\section*{Premises and conventions}

The ruthenium tetroxide vapour over a polishing slurry is fed by one dissolved form, neutral $\mathrm{RuO_4}$. Acid dissociation and reduction convert that form into ions, which have no vapour pressure in the model below. The task is to find the neutral share from the pH and the redox potential, and from it the equilibrium partial pressure $p$ of $\mathrm{RuO_4}$.

The derivation rests on these premises.

\begin{enumerate}
\item The dissolved higher-valent ruthenium consists of three forms: neutral $\mathrm{RuO_4}$ with concentration $c_N$, its acid-dissociated form $\mathrm{HRuO_5^-}$ with concentration $c_A$, and $\mathrm{RuO_4^-}$ with concentration $c_R$. Their sum in the liquid is $C_T$. Ruthenium in solids, or in any other dissolved form, is not counted in $C_T$.
\item The three forms are in mutual equilibrium at temperature $T$, and the gas is in equilibrium with the liquid.
\item The solutes are ideally dilute. The activity of each is $c_i/c^\circ$, with $c^\circ = 1$ mol/L, and the activity of water is 1.
\item The potential $E$ is that of an inert electrode in equilibrium with the couple $\mathrm{RuO_4/RuO_4^-}$. Both $E$ and the standard potential $E^0$ of this couple refer to the standard hydrogen electrode at the same temperature.
\item The vapour obeys Henry's law in the form
\begin{equation}
p = k_H c_N ,
\label{henry}
\end{equation}
so that $k_H$ is a pressure divided by a concentration. A larger $k_H$ means a more volatile solute.
\end{enumerate}

In $\mathrm{HRuO_5^-}$ ruthenium has the oxidation number $+8$, as in $\mathrm{RuO_4}$. In $\mathrm{RuO_4^-}$ it has the oxidation number $+7$. The first ion therefore forms by an acid-base reaction, which responds to pH, and the second by a one-electron reduction, which responds to $E$.

\section*{Step 1: the acid-dissociated form}

Neutral tetroxide takes up water and releases a proton:
\begin{equation}
\mathrm{RuO_4 + H_2O \rightleftharpoons HRuO_5^- + H^+} .
\end{equation}
The charge is zero on each side, and each side holds one Ru, five O and two H. With the activity of water equal to 1, the law of mass action reads
\begin{equation}
K_a = \frac{(c_A/c^\circ)(c_H/c^\circ)}{c_N/c^\circ} ,
\end{equation}
where $c_H$ is the proton concentration. Division by $c_H/c^\circ$ gives
\begin{equation}
\frac{c_A}{c_N} = \frac{K_a}{c_H/c^\circ} .
\end{equation}
The definitions $\mathrm{p}K_a = -\log_{10}K_a$ and $\mathrm{pH} = -\log_{10}(c_H/c^\circ)$ turn the numerator into $10^{-\mathrm{p}K_a}$ and the denominator into $10^{-\mathrm{pH}}$. The acid ratio, called $a$, is therefore
\begin{equation}
a \equiv \frac{c_A}{c_N} = 10^{\,\mathrm{pH}-\mathrm{p}K_a} .
\label{acid}
\end{equation}
It equals 1 at $\mathrm{pH}=\mathrm{p}K_a$ and rises tenfold for each unit of pH.

\section*{Step 2: the reduced form}

The reduction is
\begin{equation}
\mathrm{RuO_4 + e^- \rightleftharpoons RuO_4^-} .
\end{equation}
To relate it to a potential, combine it with the standard hydrogen electrode. The cell reaction is
\begin{equation}
\mathrm{RuO_4 + \tfrac{1}{2}H_2 \rightleftharpoons RuO_4^- + H^+} ,
\end{equation}
in which $\mathrm{H_2}$ and $\mathrm{H^+}$ belong to the reference electrode and have unit activity. Their activities drop out, and the reaction Gibbs energy is
\begin{equation}
\Delta G = \Delta G^\circ + RT\ln\frac{c_R}{c_N} .
\end{equation}
One mole of reaction transfers one mole of electrons. At open circuit the electrical work balances the chemical driving force, so $\Delta G = -FE$. In the standard state the same balance gives $\Delta G^\circ=-FE^0$. Insertion of both and division by $-F$ yield the Nernst equation
\begin{equation}
E = E^0 - \frac{RT}{F}\ln\frac{c_R}{c_N} .
\label{nernst}
\end{equation}
Solving for the concentration ratio, called $r$, gives
\begin{equation}
r \equiv \frac{c_R}{c_N}
= \exp\!\left[\frac{F(E^0-E)}{RT}\right]
= 10^{\,(E^0-E)F/(RT\ln 10)} .
\label{redox}
\end{equation}
The last form uses $e^x = 10^{x/\ln 10}$. The sign can be read from the chemistry: a more oxidising liquid has a higher $E$, which lowers $r$ and leaves more of the ruthenium as tetroxide.

\section*{Step 3: mass balance and vapour pressure}

The total concentration is
\begin{equation}
C_T = c_N + c_A + c_R .
\end{equation}
Equations (\ref{acid}) and (\ref{redox}) express both ions through the neutral form, $c_A = a\,c_N$ and $c_R = r\,c_N$. Hence
\begin{equation}
C_T = c_N(1+a+r) \equiv c_N D .
\end{equation}
The shares of the three forms follow:
\begin{equation}
f_N = \frac{1}{D}, \qquad f_A = \frac{a}{D}, \qquad f_R = \frac{r}{D} .
\label{shares}
\end{equation}
They add up to 1 because $D=1+a+r$. The volatile fraction is $f_N$. Henry's law (\ref{henry}) with $c_N = C_T/D$ gives the result
\begin{equation}
p = \frac{k_H C_T}{1 + 10^{\,\mathrm{pH}-\mathrm{p}K_a} + 10^{\,(E^0-E)F/(RT\ln 10)}} .
\label{main}
\end{equation}

Each term in the denominator counts one dissolved form relative to neutral tetroxide. When both ratios tend to zero, $p$ tends to its upper bound $k_H C_T$. Since $a$ is positive, the pressure at a given potential stays below $k_H C_T/(1+r)$ at every pH.

\section*{Constants for a slurry of fixed salt content}

The premise of ideal dilution can be relaxed. Let the solutes have activity coefficients $\gamma_N$, $\gamma_A$ and $\gamma_R$ that stay constant because the salt background stays constant, and let pH denote the negative logarithm of the proton activity. Mass action then gives $\gamma_A c_A/(\gamma_N c_N) = 10^{\mathrm{pH}-\mathrm{p}K_a}$. The Nernst equation gives $\gamma_R c_R/(\gamma_N c_N)=\exp[F(E^0-E)/(RT)]$. Henry's law becomes $p = k_H\gamma_N c_N$. Moving the coefficients into the constants defines
\begin{equation}
\mathrm{p}K_a' = \mathrm{p}K_a + \log_{10}\frac{\gamma_A}{\gamma_N}, \qquad
E^{0\prime} = E^0 + \frac{RT}{F}\ln\frac{\gamma_N}{\gamma_R}, \qquad
k_H' = k_H\gamma_N .
\end{equation}
With these primed constants, equation (\ref{main}) keeps its form. A set of constants determined in one salt background belongs to that background.

\section*{Closed vessel: the vapour as a fourth term}

The quantity $C_T$ is the concentration left in the liquid after vapour has formed. Suppose instead that the known quantity is the charge $C_0$, the total amount of the three forms and the vapour divided by the liquid volume $V_l$. The vessel is closed, its gas volume is $V_g$, and pH and $E$ are held fixed. For an ideal gas the vapour holds $pV_g/(RT)$ moles, so
\begin{equation}
C_0 = C_T + \frac{pV_g}{RTV_l}
= c_N\left(D + \frac{k_HV_g}{RTV_l}\right) .
\end{equation}
Solving for $c_N$ and multiplying by $k_H$ gives
\begin{equation}
p = \frac{k_H C_0}{1+a+r+h}, \qquad h = \frac{k_HV_g}{RTV_l} .
\end{equation}
The vapour thus enters the balance in the same way as a dissolved form. If $C_T$ comes from an analysis of the equilibrated liquid, equation (\ref{main}) applies directly and $h$ must not be added.

\section*{How pressure responds to pH and potential}

At fixed $T$ and $C_T$, equation (\ref{main}) gives $\ln p = \ln(k_HC_T) - \ln D$. At fixed $E$ the pH acts through $a$ alone, and $\partial a/\partial\mathrm{pH} = a\ln 10$. Therefore
\begin{equation}
\left(\frac{\partial \ln p}{\partial\,\mathrm{pH}}\right)_E = -\frac{a\ln 10}{D} = -f_A\ln 10 .
\label{slopeE}
\end{equation}
At fixed pH the potential acts through $r$ alone, and $\partial r/\partial E = -rF/(RT)$. Therefore
\begin{equation}
\left(\frac{\partial \ln p}{\partial E}\right)_{\mathrm{pH}} = \frac{F}{RT}\,f_R .
\end{equation}
Each response is proportional to the share of the ion through which it acts.

In a periodate slurry, $E$ can itself depend on pH. Add the premise that the periodate-iodate couple is in equilibrium at the same potential:
\begin{equation}
\mathrm{IO_4^- + 2H^+ + 2e^- \rightleftharpoons IO_3^- + H_2O} .
\end{equation}
With $\rho = [\mathrm{IO_4^-}]/[\mathrm{IO_3^-}]$ and the standard potential $E_I^0$ of this couple, the Nernst equation for two electrons is
\begin{equation}
E = E_I^0 + \frac{RT}{2F}\ln\!\left[\rho\left(\frac{c_H}{c^\circ}\right)^{2}\right]
= E_I^0 - \frac{RT\ln 10}{F}\,\mathrm{pH} + \frac{RT}{2F}\ln\rho .
\label{periodate}
\end{equation}
The two protons cancel the factor $1/2$ in front of the logarithm, which fixes the slope in pH. Insertion into equation (\ref{redox}) gives
\begin{equation}
r = 10^{\,\mathrm{pH}-\mathrm{p}K_r}, \qquad
\mathrm{p}K_r = \frac{(E_I^0-E^0)F}{RT\ln 10} + \frac{1}{2}\log_{10}\rho .
\end{equation}
At fixed $\rho$ the redox ratio therefore rises tenfold per unit of pH, just as the acid ratio does. Both ions now contribute to the slope:
\begin{equation}
\left(\frac{\partial \ln p}{\partial\,\mathrm{pH}}\right)_\rho = -(f_A+f_R)\ln 10 .
\label{sloperho}
\end{equation}
The difference between (\ref{slopeE}) and (\ref{sloperho}) is the contribution of the falling potential.

\section*{The pH needed for a chosen reduction}

Let the pressure be lowered by a factor $n>1$ at constant $C_T$ and $T$. The denominator must grow from $D$ to $nD$. Here $a$, $r$ and $D$ denote the values at the starting pH.

If $E$ is held fixed, $r$ keeps its value and the new acid ratio must be $nD-1-r$. This number is positive, since it equals $(n-1)D+a$. Equation (\ref{acid}) then gives
\begin{equation}
\mathrm{pH}_E = \mathrm{p}K_a + \log_{10}(nD-1-r) .
\label{targetE}
\end{equation}

If $\rho$ is held fixed, both ratios grow by the common factor $10^{\,\mathrm{pH}_\rho-\mathrm{pH}}$. The condition $1+(a+r)10^{\,\mathrm{pH}_\rho-\mathrm{pH}}=nD$ gives
\begin{equation}
\mathrm{pH}_\rho = \mathrm{pH} + \log_{10}\frac{nD-1}{a+r} .
\label{targetrho}
\end{equation}
This second formula needs neither $E_I^0$ nor $\rho$, because the starting potential already contains them.

\section*{Numerical illustration: a periodate slurry at pH 6}

Consider a model periodate slurry at 298 K and pH 6. The given potential is 1.02 V against the standard hydrogen electrode, and the given concentration of the three ruthenium forms in the equilibrated liquid is 0.01 mol/m$^3$. The constants are assumed: $\mathrm{p}K_a=$ 12, $E^0=$ 1.00 V and $k_H=$ 10 Pa m$^3$/mol. The numbers below are therefore results of the model.

The acid ratio is $a=$ 1.00 × 10⁻⁶. The potential lies 20 mV above $E^0$, so the redox ratio is $r=$ 0.459. Their sum with 1 is $D=$ 1.459. Equation (\ref{shares}) puts 68.5 per cent of the dissolved ruthenium in the volatile form and 31.5 per cent in $\mathrm{RuO_4^-}$. The acid-dissociated form holds 6.85 × 10⁻⁵ per cent.

The upper bound $k_HC_T$ is 0.100 Pa. Division by $D$ gives the equilibrium partial pressure
\begin{equation}
p = 0.0685\ \mathrm{Pa} .
\end{equation}
At a given total gas pressure of 1 atm this is a mole fraction of 0.676 parts per million.

Now let the pressure be lowered by a factor $n=$ 10, with $C_T$ and $T$ unchanged. If the potential is held at its starting value, equation (\ref{targetE}) requires pH 13.1. If the periodate couple sets the potential and $\rho$ is held fixed, equation (\ref{targetrho}) requires pH 7.47. The potential then falls to 0.933 V by equation (\ref{periodate}). The second route needs the smaller rise in pH, because it converts tetroxide into $\mathrm{RuO_4^-}$ as well as into $\mathrm{HRuO_5^-}$.

The equilibrium partial pressure $p$ is plotted against pH for the two routes, with $T=$ 298 K, $C_T=$ 0.01 mol/m$^3$ and either $E$ or $\rho$ held at its starting value. The curves cross at the starting pH. Above it, the pressure at fixed $\rho$ soon falls to the target line, while at fixed $E$ it stays almost level until the pH comes near $\mathrm{p}K_a=$ 12.

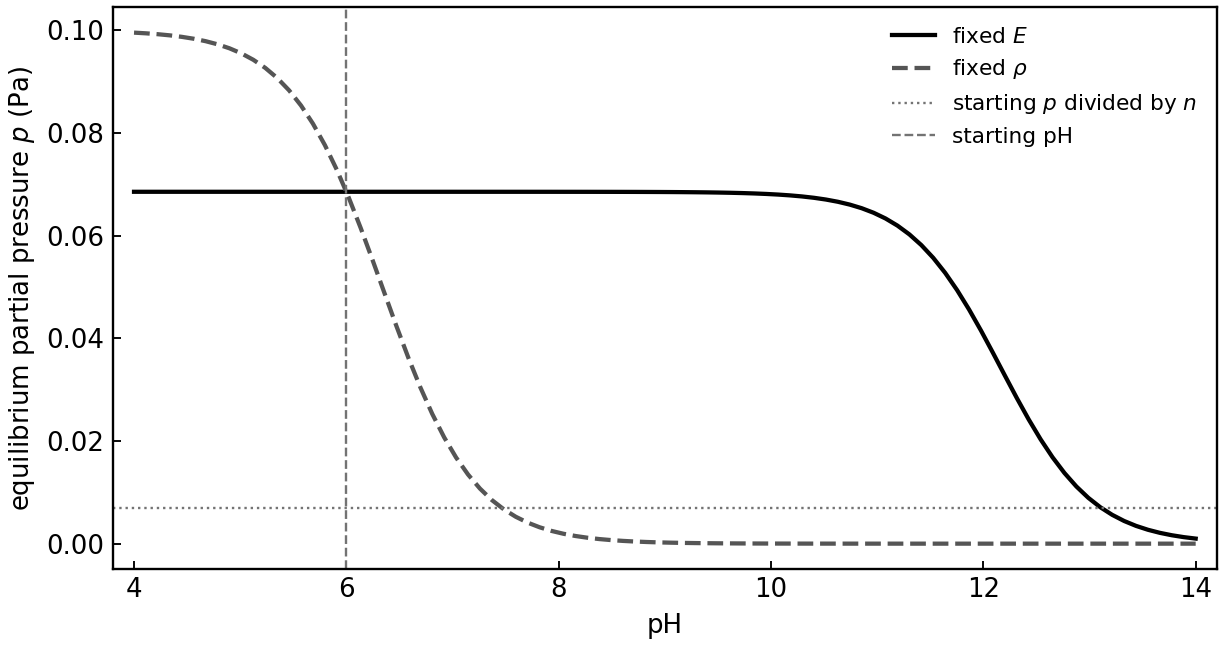

